# Two kinds of silanol, one uptake curve: inferring and testing soft saturation with four readings

A silica surface carries isolated and hydrogen-bonded silanols and is exposed to trimethylaluminium. If the two kinds react at different rates, one uptake curve contains two rate constants and the sizes of two populations. This tutorial extracts them from three readings, tests the model with a fourth, carries the reading errors through, and computes the exposure that leaves a chosen residue of unreacted silanols.

## The problem

The exposure is $X=\int p\,dt$, with $p$ the partial pressure of trimethylaluminium at the surface. The coverage $\theta$ is the fraction of the initial silanols that have reacted, and $u=1-\theta$ is the fraction left. The following readings are made up for this exercise and rounded to three decimals.

| Reading | Exposure $X$ (Pa s) | Fraction left $u$ |
|---|---|---|
| A | 0.6 | 0.626 |
| B | 1.5 | 0.421 |
| C | 10 | 0.252 |
| D | 40 | 0.079 |

Each $u$ has an independent standard error $\sigma=$ 0.004, rounding included. The starting value $u(0)=1$ holds by normalisation. A separate made-up count before exposure gives the isolated silanols as a fraction $q=$ 0.65 of all silanols, with standard error $\sigma_q=$ 0.03.

Four things are sought:

1. the two site fractions and rate constants, with standard errors;
2. a test of the model against a reading not used in the inference;
3. the kind of silanol that reacts faster in this data set;
4. the exposure at which the fraction left is $\varepsilon=$ 0.01, with its standard error.

## The model

Each silanol reacts once and irreversibly:

$$\mathrm{\equiv Si{-}OH + Al(CH_3)_3 \rightarrow \equiv Si{-}O{-}Al(CH_3)_2 + CH_4}.$$

The premises are that the pressure is the same over the whole flat surface, that a site's reaction probability per unit time is proportional to $p$ and independent of its neighbours, and that sites do not change type. The temperature is constant. For type $i$, with $N_i$ unreacted sites,

$$\frac{dN_i}{dt}=-k_i\,p\,N_i .$$

Since $dX=p\,dt$, this becomes $dN_i/dX=-k_iN_i$, so $N_i$ decays as $e^{-k_iX}$. Dividing the sum over both types by the initial number of silanols gives

$$u(X)=1-\theta(X)=f_1e^{-k_1X}+f_2e^{-k_2X},\qquad f_1+f_2=1 .$$

The convention is $k_1>k_2$: type 1 is the faster type, whichever silanol it turns out to be. The model has three free parameters, $f_2$, $k_1$ and $k_2$.

### Why two types bend the logarithmic plot

Let $w_i=f_ie^{-k_iX}/u$ be the share of type $i$ among the sites still unreacted. Differentiating $\ln u$ gives

$$-\frac{d\ln u}{dX}=w_1k_1+w_2k_2,\qquad \frac{d^2\ln u}{dX^2}=w_1w_2(k_1-k_2)^2 .$$

The apparent rate constant is the mean over the surviving sites. It falls with exposure because the fast sites disappear first. With one type, $\ln u$ would be a straight line through the origin, and $-\ln u/X$ would be the same at every reading.

Reading A gives $-\ln u/X=$ 0.781 Pa⁻¹ s⁻¹, and reading D gives 0.0635 Pa⁻¹ s⁻¹. To first order, the standard error of each value is $\sigma/(uX)$. The two values differ by more than ten times their combined standard error, so the readings reject a single type within this class of models.

## Step 1: the slow type from the late readings

Suppose that the fast term has vanished at C and D. Then $u_C=f_2e^{-k_2X_C}$ and $u_D=f_2e^{-k_2X_D}$. With $\Delta=X_D-X_C$, division and back-substitution give

$$k_2=\frac{1}{\Delta}\ln\frac{u_C}{u_D},\qquad f_2=u_C\,e^{k_2X_C}.$$

The readings yield $k_2=$ 0.0387 Pa⁻¹ s⁻¹ and $f_2=$ 0.371, hence $f_1=$ 0.629. Geometrically, $\ln f_2$ is the intercept at $X=0$ of the late straight line in a plot of $\ln u$ against $X$.

## Step 2: the fast type from the early reading

At A the slow type contributes $s=f_2e^{-k_2X_A}=$ 0.362. Subtracting it leaves the fast contribution $g=u_A-s=$ 0.264. Since $g=f_1e^{-k_1X_A}$,

$$k_1=\frac{1}{X_A}\ln\frac{f_1}{g}.$$

This gives $k_1=$ 1.45 Pa⁻¹ s⁻¹ and a ratio $k_1/k_2=$ 37.5.

The supposition of step 1 can now be checked. With the inferred values, the fast term at C is $f_1e^{-k_1X_C}=$ 3.2 × 10⁻⁷, which is less than a thousandth of $\sigma$. At D it is smaller still, because it decreases with $X$. The inferred parameters therefore satisfy the full two-term equations at A, C and D to well within the reading error.

## Step 3: how reading errors reach the parameters

Let $\delta u_j$ be a small error in reading $j$, and let $\rho_j=\delta u_j/u_j$ be its relative size. Differentiating the formulas of step 1 gives

$$\delta k_2=\frac{\rho_C-\rho_D}{\Delta},\qquad
\frac{\delta f_2}{f_2}=\frac{X_D\,\rho_C-X_C\,\rho_D}{\Delta}.$$

The subtracted slow part $s$ inherits both errors:

$$\frac{\delta s}{s}=\frac{(X_D-X_A)\rho_C-(X_C-X_A)\rho_D}{\Delta}.$$

Since $\delta f_1=-\delta f_2$ and $\delta g=\delta u_A-\delta s$, the fast rate constant changes by

$$\delta k_1=\frac{1}{X_A}\left[-\frac{\delta f_2}{f_1}+\frac{\delta s-\delta u_A}{g}\right].$$

Before squaring, the terms belonging to the same reading must be collected, because $\delta f_2$ and $\delta s$ share the errors of C and D. The coefficients of $\delta u_A$, $\delta u_C$ and $\delta u_D$ in $\delta k_1$ are

$$a_A=-\frac{1}{X_Ag},\qquad
a_C=\frac{1}{X_A\Delta\,u_C}\left[\frac{s(X_D-X_A)}{g}-\frac{f_2X_D}{f_1}\right],$$

$$a_D=-\frac{1}{X_A\Delta\,u_D}\left[\frac{s(X_C-X_A)}{g}-\frac{f_2X_C}{f_1}\right].$$

Independent errors of equal size $\sigma$ then give, to first order,

$$\sigma_{k_2}=\frac{\sigma}{\Delta}\sqrt{\frac{1}{u_C^2}+\frac{1}{u_D^2}},\qquad
\sigma_{f_2}=\frac{\sigma f_2}{\Delta}\sqrt{\frac{X_D^2}{u_C^2}+\frac{X_C^2}{u_D^2}},$$

$$\sigma_{k_1}=\sigma\sqrt{a_A^2+a_C^2+a_D^2}.$$

| Parameter | Inferred value | Standard error |
|---|---|---|
| $f_1$ | 0.629 | 0.010 |
| $f_2$ | 0.371 | 0.010 |
| $k_1$ (Pa⁻¹ s⁻¹) | 1.45 | 0.042 |
| $k_2$ (Pa⁻¹ s⁻¹) | 0.0387 | 0.0018 |

The two fractions have the same standard error because their sum is fixed.

### Where to place the second late reading

A larger $\Delta$ lengthens the baseline of the slope, but it also lowers $u_D$ and so raises the relative error of D. Keep C fixed and set $z=k_2\Delta$, so that $u_D=u_Ce^{-z}$. Then

$$\sigma_{k_2}^2=\frac{\sigma^2k_2^2}{u_C^2}\,\frac{1+e^{2z}}{z^2}.$$

The derivative of the last factor is $(2e^{2z}/z^3)(z-1-e^{-2z})$. The bracket increases with $z$, so it changes sign once, from negative to positive. The minimum lies at

$$z=1+e^{-2z},$$

whose solution is $z=$ 1.11. With the inferred $k_2$, the best spacing is $\Delta=$ 28.7 Pa s, compared with 30 Pa s in the data.

## Step 4: testing the model with reading B

The three parameters were inferred from readings A, C and D. Reading B was not used, so comparing it with the model's prediction tests the model. The prediction is

$$u_B^{\rm pred}=f_1e^{-k_1X_B}+f_2e^{-k_2X_B},$$

which equals 0.422, against the reading 0.421. The prediction has its own error. By the chain rule, its coefficient for reading $j=A,C,D$ is

$$b_j=\left(e^{-k_2X_B}-e^{-k_1X_B}\right)\frac{\partial f_2}{\partial u_j}
-f_1X_Be^{-k_1X_B}\,a_j-f_2X_Be^{-k_2X_B}\frac{\partial k_2}{\partial u_j}.$$

The derivatives of $f_2$ and $k_2$ follow from step 3 and are zero for $j=A$. Reading B is independent of the other three, so the difference between reading and prediction has the standard error

$$\sigma_r=\sigma\sqrt{1+b_A^2+b_C^2+b_D^2}.$$

The difference is −5.3 × 10⁻⁴, and $\sigma_r=$ 0.0063. The difference lies within one standard error, so the model passes this test.

The exposure $X$ is varied in the plot of $u$ on a logarithmic scale, with $f_2=$ 0.371, $k_1=$ 1.45 Pa⁻¹ s⁻¹ and $k_2=$ 0.0387 Pa⁻¹ s⁻¹ held fixed. The curve for both types falls steeply at first and then merges with the straight line of the slow type, which starts at $f_2$. Reading B, which was not used in the inference, lies on the steep part of the curve, well above that line.

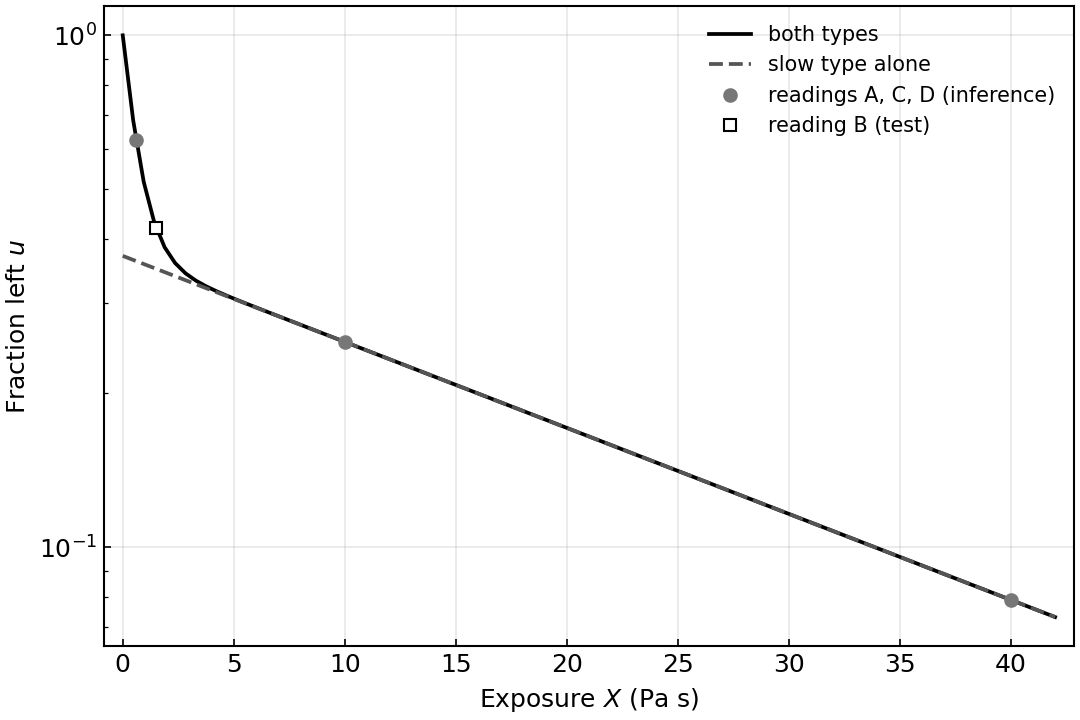

## Step 5: which silanol is the fast one?

Exchanging $(f_1,k_1)$ with $(f_2,k_2)$ leaves $u(X)$ unchanged. The uptake curve therefore yields two populations but not their chemical names. The separate count $q$ supplies the missing information.

If the isolated silanols are type 1, then $f_1$ and $q$ estimate the same quantity. If they are type 2, then $f_2$ and $q$ do. In either case the difference has the standard error $\sqrt{\sigma_{f_2}^2+\sigma_q^2}$, because the count is independent of the uptake readings.

- Isolated silanols fast: the difference is 0.66 standard errors.
- Isolated silanols slow: the difference is 8.8 standard errors.

The first assignment agrees with the count and the second does not. In this made-up data set the isolated silanols are the fast type and the hydrogen-bonded silanols the slow type.

## Step 6: the exposure for a chosen residue

When the fast term has vanished, $u=\varepsilon$ means $f_2e^{-k_2X}=\varepsilon$. For $\varepsilon<f_2$ this gives the positive exposure

$$X_\varepsilon=\frac{1}{k_2}\ln\frac{f_2}{\varepsilon}.$$

For $\varepsilon=$ 0.01 the result is $X_\varepsilon=$ 93.5 Pa s.

### When the short formula may be used

Let $X^*$ be the solution of the full equation $u(X^*)=\varepsilon$. Factoring out the slow term and taking the logarithm gives

$$k_2(X^*-X_\varepsilon)=\ln\!\left[1+\frac{f_1}{f_2}e^{-(k_1-k_2)X^*}\right].$$

The right side is positive, so $X^*>X_\varepsilon$. Using $\ln(1+y)<y$, then replacing $X^*$ by the smaller $X_\varepsilon$ in the decaying exponential, gives

$$0<X^*-X_\varepsilon<\frac{f_1e^{-k_1X_\varepsilon}}{k_2\,\varepsilon}.$$

The condition $\varepsilon<f_2$ is thus not enough for accuracy: the fast term at $X_\varepsilon$ must also be small compared with $\varepsilon$. A residue of 0.35 shows the difference. It lies below $f_2$, yet the short formula gives 1.50 Pa s while the full equation gives 2.60 Pa s. For the target $\varepsilon=$ 0.01, the bound on the shift is smaller than the standard error derived next.

### The error of the required exposure

The parameters $f_2$ and $k_2$ come from the same two readings, so their errors are correlated. Writing $X_\varepsilon$ directly in terms of the readings accounts for this:

$$X_\varepsilon=X_C+\Delta\,\frac{\ln(u_C/\varepsilon)}{\ln(u_C/u_D)}.$$

With $w=(X_\varepsilon-X_C)/\Delta$, differentiation gives

$$\delta X_\varepsilon=\frac{(1-w)\rho_C+w\,\rho_D}{k_2},\qquad
\sigma_X=\frac{\sigma}{k_2}\sqrt{\left(\frac{1-w}{u_C}\right)^2+\left(\frac{w}{u_D}\right)^2}.$$

Here $w=$ 2.78. A value above 1 means that the target lies beyond reading D, so the late line is extrapolated. The result is

$X_\varepsilon=$ 93.5 Pa s with standard error 3.7 Pa s.

Treating the errors of $f_2$ and $k_2$ as independent would give 4.3 Pa s. This is too large for a definite reason. The covariance

$$\mathrm{cov}(f_2,k_2)=\frac{\sigma^2f_2}{\Delta^2}\left(\frac{X_D}{u_C^2}+\frac{X_C}{u_D^2}\right)$$

is positive, while $X_\varepsilon$ rises with $f_2$ and falls with $k_2$. The two errors therefore partly cancel.

The first-order formula can be checked by a finite change. Raising $u_D$ by $\sigma$ and repeating the inference shifts $X_\varepsilon$ by 3.71 Pa s; lowering it by $\sigma$ shifts $X_\varepsilon$ by −3.58 Pa s. The linear coefficient predicts shifts of magnitude 3.64 Pa s.

### Which reading deserves repetition

Averaging four independent repeats halves the standard error of a reading. Doing this for C alone changes $\sigma_X$ to 3.66 Pa s; doing it for D alone changes it to 1.96 Pa s. For this target, the repeats belong at D.

## What the inferred values mean for a dose test

If all sites were of the fast type, the target residue would need the exposure $X_f=\ln(1/\varepsilon)/k_1=$ 3.18 Pa s. With both types present, the fraction left at $X_f$ is 0.334. Doubling the exposure to $2X_f$ raises the coverage from 0.666 to 0.710, a relative increase of 6.6 %.

A dose-doubling test that accepts a relative increase of up to 10 % would therefore declare this surface saturated at $X_f$, with the fraction 0.334 of its silanols still unreacted. The small increase reflects the small $k_2$, not a small number of remaining sites. The residue follows from the late slope and its intercept together: the slope gives $k_2$, the intercept gives $f_2$, and both enter $X_\varepsilon=\ln(f_2/\varepsilon)/k_2$.